# Stored energy as area under a charging curve

Charging a device means moving charge against the voltage already built up, so the area under its voltage–charge curve is the stored energy. Here are three idealised silicon devices, calculated with a sharp edge to the region emptied of electrons. The voltage includes the contact's built-in part.

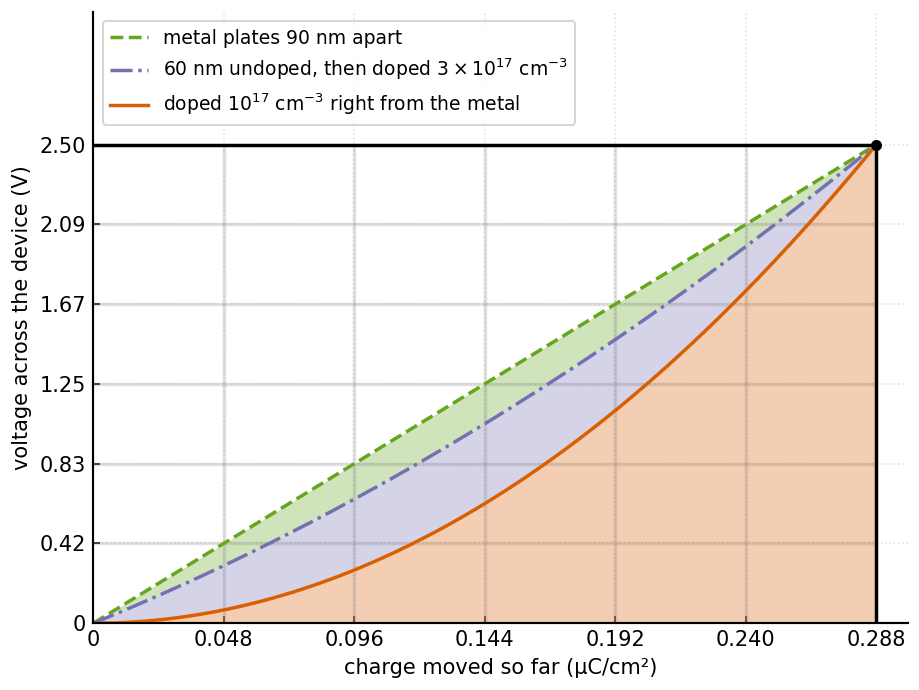

Charge runs rightwards to 0.288 µC/cm², voltage upwards to 2.50 V. A black-edged rectangle spans both ranges, divided into 36 equal cells. Three curves join its lower-left corner to a black dot at upper right.

The dashed green line is straight: metal plates keep their charges 90 nm apart. Beneath it lie 18 cells, half the rectangle.

The solid orange curve starts flat and steepens. In this uniformly doped layer, each new charge is uncovered farther from the metal, so the mean separation grows from zero to 90 nm. The orange area fills 12 cells, one third.

The dash-dotted violet curve runs between them. An undoped spacer makes the separation start at 60 nm, again ending at 90 nm. The violet and green bands share the remaining six cells; their split shows how much of the lost energy the spacer restores.

The shared dot fixes final charge and voltage, but the stored energy depends on how the separation grew.